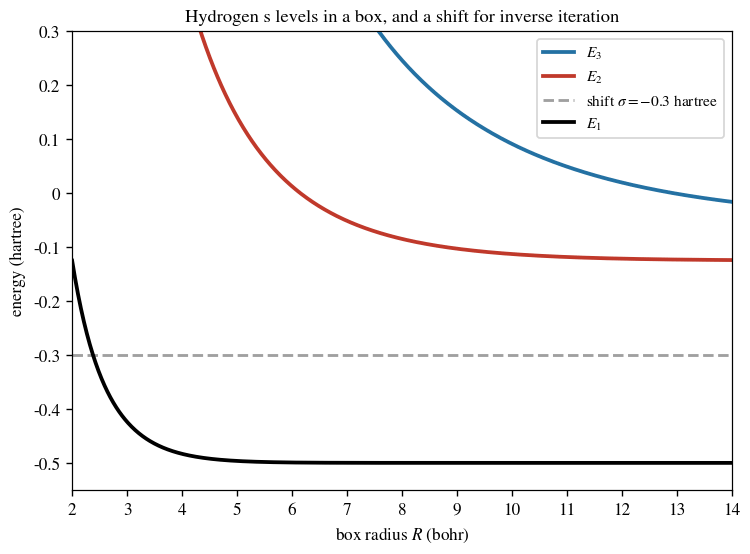

The free hydrogen atom is the limit towards which the right edge of this plot tends. Its two lowest s levels, $-1/2$ and $-1/8$ hartree, are already nearly reached there by the black and red curves. The curves are for a fixed point nucleus without relativity, with the wavefunction forced to zero at $R$. What can be estimated from them is how fast inverse iteration converges at the shift $\sigma=-0.3$ hartree, and to which state.

Each pass multiplies the component along level $E_i$ by $1/(E_i-\sigma)$, up to normalization. The slowest unwanted component therefore shrinks, relative to the wanted one, by

$$q=\frac{|E_{\rm near}-\sigma|}{|E_{\rm next}-\sigma|},$$

where "near" and "next" are the levels closest and second closest to the shift. On the plot, $q$ is the ratio of two vertical distances from the dashed line, the shorter over the longer. At this shift the blue level is always too far away to enter.

**The free atom.** The distances are 0.2 hartree down to 1s and 0.175 hartree up to 2s. The iteration thus converges to 2s, with $q=0.175/0.2=0.875$. Suppressing the 1s admixture by $10^6$ in amplitude, relative to 2s, takes $6\ln10/|\ln q|\approx104$ passes.

**The box at 6 bohr.** The black curve has hardly moved from its free value, so the lower distance is still 0.2. The red curve is now near $+0.01$, which makes the upper distance 0.31. The same shift selects the ground state, with $q\approx0.2/0.31\approx0.65$, and the same suppression takes about 32 passes.

What carries over from the free atom is the ground-state energy; what changes is the state that the solver returns. The classical turning points of the free states, where $-1/r=E$, lie at 2 bohr for 1s and 8 bohr for 2s. A wall at 6 bohr stands well inside the forbidden region of the first but cuts into the allowed region of the second.

The changeover comes where the dashed line lies midway between black and red. With black at $-0.5$, follow red to $-0.1$ and read the radius below; call it $R_*$. To its left the solver finds $E_1$, to its right $E_2$. The two sides are not equally kind. Going left from $R_*$, $q$ falls all the way to zero where black meets the dashed line. Going right, it can fall only to the free-atom value of 0.875, however large the box.

At $R_*$ itself, $q=1$, and the failure is easy to miss. The two denominators are equal in size but opposite in sign, so each pass reverses the relative sign of the two components and leaves their weights alone. Once the higher states have died out, the vector alternates between two mixtures, while its Rayleigh quotient stays fixed at

$$\frac{c_1^2E_1+c_2^2E_2}{c_1^2+c_2^2},$$

where $c_1$ and $c_2$ are the amplitudes of the two box states. A stopping test on the energy change alone would accept this number, which depends on the starting vector and is not an eigenvalue if both amplitudes are present. The residual of the eigenvalue equation exposes it.

The free atom also supplies a safer shift. Its midpoint between 1s and 2s is $-0.3125$ hartree, just below the dashed line. Confinement raises both levels, so the midpoint in any box lies higher still. Any shift below $-0.3125$ hartree therefore selects the ground state at every $R$. A variational basis with exact integrals preserves this guarantee, because it too can only raise the levels.

For $\sigma=-0.4$ hartree, the free-atom distances become 0.1 and 0.275. Then $q\approx0.36$, and the $10^6$ suppression takes 14 passes, this time towards 1s. For another box, draw a horizontal line at any shift that lies below red at the required radius. Measure there to the two nearest curves, which are red and blue if the line runs close enough under red in a large box, and put the ratio, shorter over longer, into $6\ln10/|\ln q|$.